\section*{Envelope lower bound for band-limited dynamic time warping}

\subsection*{1. Premises and conventions}

\textbf{Traces.} A test trace $x=(x_1,\dots,x_n)$ and a reference trace $y=(y_1,\dots,y_n)$ are real sequences of equal length $n$, in the same unit and sampled at the same rate $f_s$. The Euclidean norm is $\|x\|=(\sum_i x_i^2)^{1/2}$.

\textbf{Band.} A cell $(i,j)$ pairs the sample $x_i$ with the sample $y_j$; $i$ labels the row and $j$ the column. An integer $r\ge 0$ limits the warping to $r$ samples, that is, to a time $r/f_s$. The window of row $i$ is
\begin{equation}\label{eq:window}
W_i=\{\,j : 1\le j\le n,\ |j-i|\le r\,\}.
\end{equation}
It contains $i$, so it is not empty.

\textbf{Paths.} A sequence $P$ of cells $(i_k,j_k)$, $k=1,\dots,K$, is an admissible path if it meets three conditions.
\begin{itemize}
\item[(P1)] Ends: the first cell is $(1,1)$ and the last is $(n,n)$.
\item[(P2)] Steps: from one cell to the next, $(i,j)$ grows by $(1,0)$, $(0,1)$ or $(1,1)$.
\item[(P3)] Band: $|i_k-j_k|\le r$ for every $k$.
\end{itemize}

\textbf{Cost and distance.} The local cost of a cell is the squared difference of its two samples. Each cell of a path has unit weight, and the sum is not divided by $K$. The path cost and the dynamic time warping (DTW) distance are
\begin{equation}\label{eq:dtw}
C(P)=\sum_{k=1}^{K}(x_{i_k}-y_{j_k})^2,\qquad
D_r(x,y)=\sqrt{\min_P C(P)},
\end{equation}
with the minimum taken over admissible paths. With this square root, $D_r$ has the unit of the traces.

\textbf{Envelope.} The lower and upper envelopes of the reference are
\begin{equation}\label{eq:env}
L_i=\min_{j\in W_i}y_j,\qquad U_i=\max_{j\in W_i}y_j .
\end{equation}
The excess of $x_i$ is its distance outside the interval $[L_i,U_i]$:
\begin{equation}\label{eq:excess}
e_i=\max(0,\ x_i-U_i,\ L_i-x_i).
\end{equation}
The envelope bound of $x$ against $y$ is
\begin{equation}\label{eq:bound}
B_r(x\mid y)=\Bigl(\sum_{i=1}^{n}e_i^2\Bigr)^{1/2}.
\end{equation}
The trace behind the bar supplies the envelope.

\textbf{Claim.} For all such $x$, $y$ and $r$,
\begin{equation}\label{eq:claim}
D_r(x,y)\ \ge\ B_r(x\mid y).
\end{equation}

\subsection*{2. Every path meets every row}

The diagonal path $(1,1),(2,2),\dots,(n,n)$ meets (P1)--(P3), so admissible paths exist. By (P2) each step raises $i+j$ by one or two, and by (P1) the total rise is $2n-2$. Hence
\begin{equation}\label{eq:length}
n\le K\le 2n-1 .
\end{equation}
There are at most three choices per step, so the number of paths is finite and the minimum in \eqref{eq:dtw} is attained. Since $i+j$ rises strictly, no cell occurs twice in a path.

\textbf{Lemma 1.} Let $J_i$ be the set of columns that an admissible path visits in row $i$. Then $J_i$ is not empty and $J_i\subseteq W_i$, for $i=1,\dots,n$.

\emph{Proof.} Fix $i$. Let $k$ be the first index with $i_k\ge i$; it exists because $i_K=n$. If $k=1$, then $1=i_1\ge i$, so $i_1=i$. If $k>1$, then $i_{k-1}\le i-1$, and (P2) gives $i_k\le i_{k-1}+1\le i$, so again $i_k=i$. The path therefore has a cell in row $i$. By (P1) and (P2) all its columns lie between 1 and $n$, and by (P3) those in row $i$ obey $|j-i|\le r$. They belong to $W_i$, which completes the proof.

Each cell lies in one row, so the cost can be grouped by rows:
\begin{equation}\label{eq:rows}
C(P)=\sum_{i=1}^{n}\ \sum_{j\in J_i}(x_i-y_j)^2 .
\end{equation}
Write $\kappa_i$ for the number of elements of $J_i$. By Lemma 1, $\kappa_i\ge 1$.

\subsection*{3. Distance from a sample to an interval}

Clip $x_i$ to the envelope:
\begin{equation}\label{eq:clip}
p_i=\begin{cases}
U_i, & x_i>U_i,\\
x_i, & L_i\le x_i\le U_i,\\
L_i, & x_i<L_i .
\end{cases}
\end{equation}
Comparison with \eqref{eq:excess} gives $e_i=|x_i-p_i|$ in each of the three cases.

\textbf{Lemma 2.} For every $v$ in $[L_i,U_i]$, $(x_i-v)^2\ge e_i^2$, with equality if and only if $v=p_i$.

\emph{Proof.} Write $x_i-v=(x_i-p_i)+(p_i-v)$ and square:
\begin{equation}\label{eq:square}
(x_i-v)^2=e_i^2+(p_i-v)^2+2(x_i-p_i)(p_i-v).
\end{equation}
The sign of the cross term follows case by case.
\begin{itemize}
\item $x_i>U_i$: here $x_i-p_i>0$ and $p_i-v=U_i-v\ge 0$.
\item $x_i<L_i$: here $x_i-p_i<0$ and $p_i-v=L_i-v\le 0$.
\item $L_i\le x_i\le U_i$: here $x_i-p_i=0$.
\end{itemize}
The cross term is non-negative in all three. So is $(p_i-v)^2$, which proves the inequality. Equality requires $(p_i-v)^2=0$; conversely, $v=p_i$ makes both added terms vanish. This completes the proof.

By \eqref{eq:env}, $y_j$ lies in $[L_i,U_i]$ for each $j\in W_i$. Lemma 2 with $v=y_j$ gives
\begin{equation}\label{eq:cell}
(x_i-y_j)^2\ge e_i^2\qquad\mbox{for all } j\in W_i .
\end{equation}

\subsection*{4. Proof of the bound}

Take any admissible path and start from \eqref{eq:rows}:
\begin{equation}\label{eq:chain}
\begin{aligned}
C(P)&\ge\sum_{i=1}^{n}\min_{j\in J_i}(x_i-y_j)^2\\
&\ge\sum_{i=1}^{n}\min_{j\in W_i}(x_i-y_j)^2\ \equiv\ N_r^2\\
&\ge\sum_{i=1}^{n}e_i^2 .
\end{aligned}
\end{equation}
The first line keeps the smallest term of each row: the row has at least one term, and the dropped terms are non-negative. The second line uses $J_i\subseteq W_i$: a minimum over a larger set cannot be larger. It defines the nearest-value sum $N_r^2$, with $N_r\ge 0$. The third line is \eqref{eq:cell}.

The last two sums do not depend on the path. They therefore bound the cost of the cheapest path as well, so $D_r^2\ge N_r^2\ge B_r^2$. The square root is increasing on the non-negative numbers, and no admissible path costs less than $D_r^2$. Thus, for every admissible $P$,
\begin{equation}\label{eq:sandwich}
B_r(x\mid y)\ \le\ N_r\ \le\ D_r(x,y)\ \le\ \sqrt{C(P)} .
\end{equation}
This contains the claim \eqref{eq:claim}.

\textbf{Range of validity.} The proof used equal lengths, the path conditions (P1)--(P3), the squared local cost with unit weights, and an envelope built with the $r$ of the band. It used no premise on the shape or the statistics of the traces. If the cost is divided by the path length, \eqref{eq:length} and \eqref{eq:chain} give instead $C(P)/K\ge B_r^2/(2n-1)$ for every admissible path.

\subsection*{5. When the bound is attained}

Insert \eqref{eq:square} with $v=y_j$ into \eqref{eq:rows}. Row $i$ then holds $e_i^2$ a total of $\kappa_i$ times. Subtracting $B_r^2$ leaves
\begin{equation}\label{eq:slack}
\begin{aligned}
C(P)-B_r^2={}&\sum_{i=1}^{n}(\kappa_i-1)\,e_i^2\\
&+\sum_{i=1}^{n}\sum_{j\in J_i}\bigl[(p_i-y_j)^2+2(x_i-p_i)(p_i-y_j)\bigr].
\end{aligned}
\end{equation}
By Lemma 1 and Lemma 2, every term on the right is non-negative. The right side therefore vanishes if and only if both of the following hold.
\begin{itemize}
\item[(E1)] $y_j=p_i$ in every cell of the path.
\item[(E2)] $\kappa_i=1$ in every row with $e_i>0$.
\end{itemize}
If some admissible path meets both, its cost is $B_r^2$, and \eqref{eq:sandwich} forces $D_r=B_r$. Conversely, if $D_r=B_r$, a cheapest path makes the left side of \eqref{eq:slack} zero and so meets both.

\subsection*{6. Consequences}

\textbf{No warping.} For $r=0$ the band consists of the diagonal, and $L_i=U_i=y_i$. Then $e_i=|x_i-y_i|$ and
\begin{equation}\label{eq:euclid}
B_0(x\mid y)=D_0(x,y)=\|x-y\| .
\end{equation}
The diagonal is admissible for every $r$, so $D_r\le D_0$.

\textbf{Width of the envelope.} Let $r'\ge r$. Each window for $r'$ contains the window for $r$, so $U_i$ cannot fall, $L_i$ cannot rise and $e_i$ cannot grow. Hence $B_{r'}\le B_r\le D_r$: an envelope wider than the band still gives a lower bound.

A narrower envelope need not. Take $x=(0,\alpha,0,0)$ and $y=(0,0,\alpha,0)$ with $\alpha>0$. The path $(1,1),(1,2),(2,3),(3,4),(4,4)$ is admissible for $r=1$ and has zero cost. So $D_1=0$, while $B_0=\sqrt{\alpha^2+\alpha^2}>0$.

\textbf{Exchange of the traces.} Swapping rows and columns maps admissible paths to admissible paths and keeps their costs. Hence $D_r(x,y)=D_r(y,x)$, and \eqref{eq:claim} applied in both directions gives
\begin{equation}\label{eq:both}
D_r(x,y)\ \ge\ \max\bigl[B_r(x\mid y),\,B_r(y\mid x)\bigr].
\end{equation}
The two bounds can differ. Take $x=(0,0,0)$, $y=(0,\alpha,0)$ and $r=1$. The envelope of $y$ is $[0,\alpha]$ in every row, so $B_1(x\mid y)=0$. The envelope of $x$ is the single value 0, so $B_1(y\mid x)=\alpha$. The diagonal costs $\alpha^2$, which with \eqref{eq:both} fixes $D_1=\alpha$. A vanishing bound thus does not imply a vanishing distance.

\textbf{Disturbed test trace.} Let $Q$ be the box of all traces $z$ with $L_i\le z_i\le U_i$ for every $i$. Lemma 2, applied to each coordinate, shows that $p=(p_1,\dots,p_n)$ is the point of $Q$ nearest to $x$. So $B_r(x\mid y)=\|x-p\|$ is the Euclidean distance from $x$ to $Q$.

Add a disturbance $\eta$ to $x$ and keep $y$ fixed. Since $p$ is still in $Q$, the triangle inequality gives
\begin{equation}
B_r(x+\eta\mid y)\le\|x+\eta-p\|\le B_r(x\mid y)+\|\eta\| .
\end{equation}
The same argument holds with $x$ and $x+\eta$ exchanged. If $|\eta_i|\le\eta_0$ for all $i$, then
\begin{equation}\label{eq:lip}
\bigl|B_r(x+\eta\mid y)-B_r(x\mid y)\bigr|\le\|\eta\|\le\eta_0\sqrt n .
\end{equation}

\textbf{Several sensors.} Let each sample have channels $c=1,\dots,M$, all warped along one common path. Take the local cost $\sum_c\lambda_c\,(x_i^{(c)}-y_j^{(c)})^2$, with fixed weights $\lambda_c>0$ that make the terms dimensionless. Exchanging the sums over cells and channels gives $C(P)=\sum_c\lambda_c C_c(P)$, where $C_c$ is the cost of channel $c$ alone. Each $C_c(P)$ obeys \eqref{eq:chain} with the envelope of its own channel. Minimising over the common path yields
\begin{equation}
D_r(x,y)^2\ \ge\ \sum_{c=1}^{M}\lambda_c\,B_r\bigl(x^{(c)}\mid y^{(c)}\bigr)^2 .
\end{equation}

\subsection*{7. Screening for faults}

Define a trace as faulty if $D_r(x,y)>h$, for a fixed threshold $h>0$. By \eqref{eq:sandwich} and \eqref{eq:both}, two shortcuts reproduce this decision.
\begin{itemize}
\item If either envelope bound exceeds $h$, the trace is faulty.
\item If any one admissible path has $C(P)\le h^2$, the trace passes.
\end{itemize}
The terms $e_i^2$ are non-negative, so the summation may stop as soon as a partial sum exceeds $h^2$.

If neither shortcut applies, $D_r$ is computed. Let $\Gamma(i,j)$ be the least cost of a partial path from $(1,1)$ to $(i,j)$ that obeys (P2) and (P3). By (P2) such a path arrives from one of three cells, and its earlier part must be a cheapest path to that cell. Therefore
\begin{equation}\label{eq:dp}
\Gamma(i,j)=(x_i-y_j)^2+\min\bigl[\Gamma(i-1,j),\,\Gamma(i,j-1),\,\Gamma(i-1,j-1)\bigr].
\end{equation}
The start is $\Gamma(1,1)=(x_1-y_1)^2$, with $\Gamma=\infty$ outside the band or the record. The result is $D_r^2=\Gamma(n,n)$.

The recurrence visits each cell of the band once. An uncut row has $2r+1$ cells. For $r\le n-1$, each end of the record removes $1+2+\dots+r=r(r+1)/2$ cells, which leaves
\begin{equation}\label{eq:count}
Z=n(2r+1)-r(r+1).
\end{equation}
The envelope does not depend on $x$ and can be stored. Each new trace then needs $n$ terms for $B_r(x\mid y)$, against $Z$ cells for $D_r$.

\subsection*{8. A trapezoidal pulse in closed form}

\textbf{Model.} For an integer $m\ge 1$ define the ramp $s(u)=\min[1,\max(0,u/m)]$. For all integers $i$ put
\begin{equation}\label{eq:pulse}
Y(i)=A\,[\,s(i-a)-s(i-b)\,],\qquad b=a+m+w,
\end{equation}
with height $A>0$ and integers $a$ and $w$. The pulse leaves zero after $i=a$, equals $A$ on the plateau $a+m\le i\le b$, and is back at zero from $i=b+m$ on. The reference is $y_i=Y(i)$. Assume $a\ge 1$, $b+m\le n$ and $w\ge 2r$.

\textbf{Envelope.} $Y$ vanishes at both ends of the record and beyond them, so cutting a window at the ends changes neither extreme. $Y$ is non-decreasing for $i\le b$ and non-increasing for $i\ge a+m$. A window inside either range has its extremes at its two ends:
\begin{equation}\label{eq:penv}
[L_i,U_i]=\begin{cases}
[\,Y(i-r),\,Y(i+r)\,], & i\le b-r,\\
[\,Y(i+r),\,Y(i-r)\,], & i\ge a+m+r .
\end{cases}
\end{equation}
Because $w\ge 2r$, the two cases cover every row.

\textbf{Delayed pulse.} Let $x_i=Y(i-d)$ with an integer $d\ge 0$. Assume $b+m+d\le n$ and $w\ge d+r$. Put $\rho=\min(d,r)$ and $q=d-\rho$.

Choose the path $P_\rho$ that runs along column 1 to $(\rho+1,1)$, then diagonally to $(n,n-\rho)$, then along row $n$ to $(n,n)$. It is admissible because $\rho\le r$. On its first and last legs both samples of every cell are zero. On the middle leg $i=j+\rho$, so
\begin{equation}\label{eq:shift}
C(P_\rho)=\sum_{j=1}^{n-\rho}\,[\,Y(j)-Y(j-q)\,]^2 .
\end{equation}
For $d\le r$ we have $q=0$ and zero cost. By \eqref{eq:sandwich}, $B_r=D_r=0$.

For $d>r$ we have $q=d-r$, and \eqref{eq:pulse} gives
\begin{equation}
Y(j)-Y(j-q)=A\,[\,g(j-a)-g(j-b)\,],\qquad g(u)=s(u)-s(u-q).
\end{equation}
The product $m\,g(u)$ is the length of the overlap of $[u-q,u]$ with $[0,m]$. It equals $\min(u,q,m,m+q-u)$ for $1\le u\le m+q-1$ and is zero at the other integers. Since $w\ge q$, the terms $g(j-a)$ and $g(j-b)$ are not both non-zero at any $j$. Since $b+m+d\le n$, the sum \eqref{eq:shift} includes both edges in full. Hence $C(P_\rho)=2\cdot A^2G(q)$ with $G(q)=\sum_u g(u)^2$.

Put $\mu=\min(m,q)$ and $\nu=\max(m,q)$. Then $m\,g$ takes each of the values $1,\dots,\mu-1$ twice and the value $\mu$ a total of $\nu-\mu+1$ times. The sum of squares is
\begin{equation}\label{eq:G}
\begin{aligned}
m^2G(q)&=\frac{(\mu-1)\mu(2\mu-1)}{3}+(\nu-\mu+1)\mu^2\\
&=\nu\mu^2-\frac{\mu(\mu^2-1)}{3}.
\end{aligned}
\end{equation}

Now evaluate the excesses for $1\le u\le m+q-1$.
\begin{itemize}
\item Rising edge, $i=a+r+u$. Here $i\le a+m+d-1<b-r$, so $L_i=Y(i-r)$ by \eqref{eq:penv}. The sample lies below the envelope by $L_i-x_i=A\,g(u)$.
\item Falling edge, $i=b+r+u$. Here $a+m+r<i<n$, so $U_i=Y(i-r)$. The sample lies above the envelope by $x_i-U_i=A\,g(u)$.
\end{itemize}
These rows alone give $B_r^2\ge 2\cdot A^2G(q)=C(P_\rho)$. Inequality \eqref{eq:sandwich} runs the other way, so the bound is attained:
\begin{equation}\label{eq:delay}
B_r(x\mid y)=D_r(x,y)=A\sqrt{2\cdot G(d-r)},\qquad d>r .
\end{equation}
Setting $r=0$ gives the Euclidean distance $D_0=A\sqrt{2\cdot G(d)}$. Each $g(u)$ is non-negative and non-decreasing in $q$, so $G$ is non-decreasing. The smallest non-zero distance thus occurs at $q=1$, where $G=1/m$ and $D_r=A\sqrt{2/m}$.

\textbf{Weak pulse.} Let $x_i=(1-\beta)Y(i)$ with $0<\beta\le 1/(2m)$, and assume $r\ge m$.

\emph{Bound against the reference.} Since $x_i\le y_i\le U_i$, no sample lies above the envelope. Below it there are three cases.
\begin{itemize}
\item $L_i=A$: the whole window lies on the plateau, so $a+m+r\le i\le b-r$. Each of these $w-2r+1$ rows has $e_i=\beta A$.
\item $0<L_i<A$: both ends of the window lie inside the pulse, and $r\ge m$ puts $i$ on the plateau. Then $x_i=(1-\beta)A\ge(1-1/m)A\ge L_i$, so $e_i=0$.
\item $L_i=0$: here $x_i\ge 0$ gives $e_i=0$.
\end{itemize}
Summing the squares,
\begin{equation}\label{eq:weak}
B_r(x\mid y)=\beta A\sqrt{w-2r+1}.
\end{equation}

\emph{Reverse bound.} Since $y_i\ge x_i$, no sample of $y$ lies below the envelope of $x$. Wherever $y_i>0$, the window reaches the plateau because $r\ge m$, so the upper envelope of $x$ is $(1-\beta)A$. The $w+1$ plateau samples exceed it by $\beta A$. The ramp samples are at most $(1-1/m)A$ and do not exceed it. Hence
\begin{equation}\label{eq:rev}
B_r(y\mid x)=\beta A\sqrt{w+1}.
\end{equation}

\emph{Distance.} All reference values are multiples of $A/m$. The sample $x_i$ differs from $y_i$ by $\beta y_i\le A/(2m)$, which is half that spacing. No reference value is therefore nearer to $x_i$ than $y_i$, and $N_r^2$ equals the cost of the diagonal. By \eqref{eq:sandwich}, $D_r=D_0=\beta\|y\|$. The plateau contributes $(w+1)A^2$ to $\|y\|^2$, and each ramp contributes $A^2\sum_{u=1}^{m-1}(u/m)^2$. So
\begin{equation}\label{eq:weakD}
D_r(x,y)=\beta A\sqrt{w+1+\frac{(m-1)(2m-1)}{3m}} .
\end{equation}
Subtracting the square of \eqref{eq:weak} gives
\begin{equation}
D_r^2-B_r(x\mid y)^2=\beta^2A^2\Bigl[\,2r+\frac{(m-1)(2m-1)}{3m}\Bigr].
\end{equation}
The first term comes from the $2r$ outer plateau rows and the second from the ramp rows. In both, $x_i$ lies inside the envelope but equals no reference value, so (E1) fails.

\subsection*{9. Numerical illustration: ALD valve-pressure pulses}

The pressure at a dosing valve for atomic layer deposition (ALD) is sampled at $f_s=1$ kHz and measured from its baseline. The band is $r=20$ samples, a warping limit of 20 ms.

The reference is the model pulse \eqref{eq:pulse}, with these assumed parameters: record length $n=200$, start $a=30$, ramp length $m=10$, plateau length $w=100$ and height $A=200$ Pa. Each ramp then lasts 10 ms and the plateau 100 ms. The assumed fault threshold is $h=70$ Pa. All results below are those of this model.

Four test traces are assumed: three delayed by $d=15$, 21 and 25 samples, and one weak pulse with $\beta=0.04$. They meet the premises of Section 8. Equations \eqref{eq:G}, \eqref{eq:delay}, \eqref{eq:weak} and \eqref{eq:weakD} give the following values.

\begin{center}
\begin{tabular}{lrrr}
\hline
Test trace & $B_r(x\mid y)$ (Pa) & $D_r$ (Pa) & $D_0$ (Pa)\\
\hline
Delay 15 ms & 0 & 0 & 967.5\\
Delay 21 ms & 89.4 & 89.4 & 1190.0\\
Delay 25 ms & 409.9 & 409.9 & 1317.6\\
Weak pulse & 62.5 & 82.6 & 82.6\\
\hline
\end{tabular}
\end{center}

\textbf{Delay inside the band.} The first trace passes, because the path $P_\rho$ has zero cost. Its Euclidean distance $D_0$ exceeds $h$, so the same threshold without warping would declare it faulty.

The plot below shows $D_0$ and $B_r(x\mid y)=D_r$ against the delay for $A=200$ Pa, $m=10$ and $r=20$, with the closed forms drawn as continuous curves through their whole-sample values. The Euclidean distance exceeds $h=70$ Pa from a delay of one sample on. The bound and the DTW distance stay at zero up to the warping limit of 20 ms and then follow the same curve, shifted by that time.

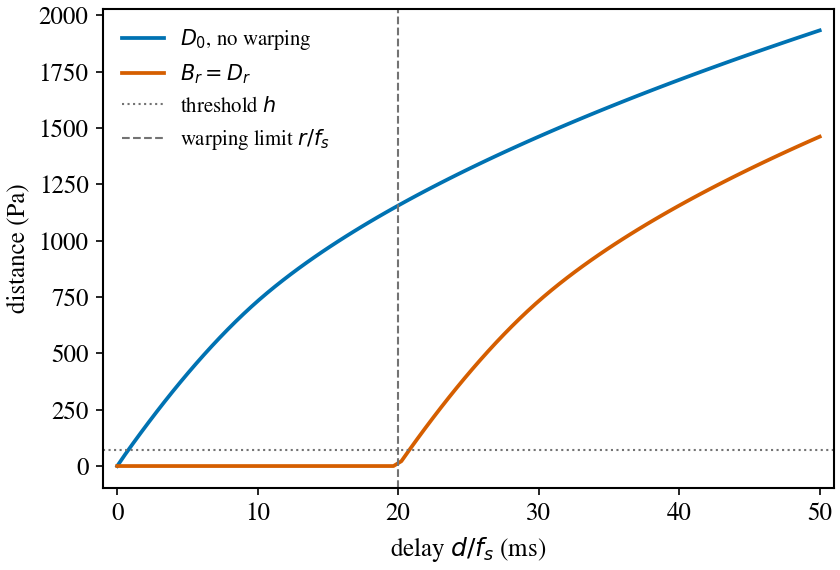

\textbf{Delays beyond the band.} For the second and third traces the bound equals the DTW distance and exceeds $h$, so both are faulty. The second has $q=1$ and hence the smallest non-zero distance, $A\sqrt{2/m}=89.4$ Pa. The bound therefore flags every whole-sample delay from 21 ms up to 50 ms, the largest that the premises allow. By \eqref{eq:lip} these decisions survive any additive disturbance of the test trace with
\begin{equation}
\eta_0<\frac{A\sqrt{2/m}-h}{\sqrt n}=1.37\ \mathrm{Pa}.
\end{equation}

\textbf{Weak pulse.} Here $B_r(x\mid y)$ is a fraction 0.756 of $D_r$ and lies below $h$, so it leaves the decision open. The reverse bound \eqref{eq:rev} is 80.4 Pa, a fraction 0.973 of $D_r$. It exceeds $h$, so by \eqref{eq:both} the trace is faulty.

\textbf{Work.} By \eqref{eq:count} the recurrence \eqref{eq:dp} would visit $Z=7780$ cells per trace. With the envelope in hand, one bound sums 200 terms, fewer by a factor of 38.9. One trial path and the two envelope bounds decide all four traces without the recurrence.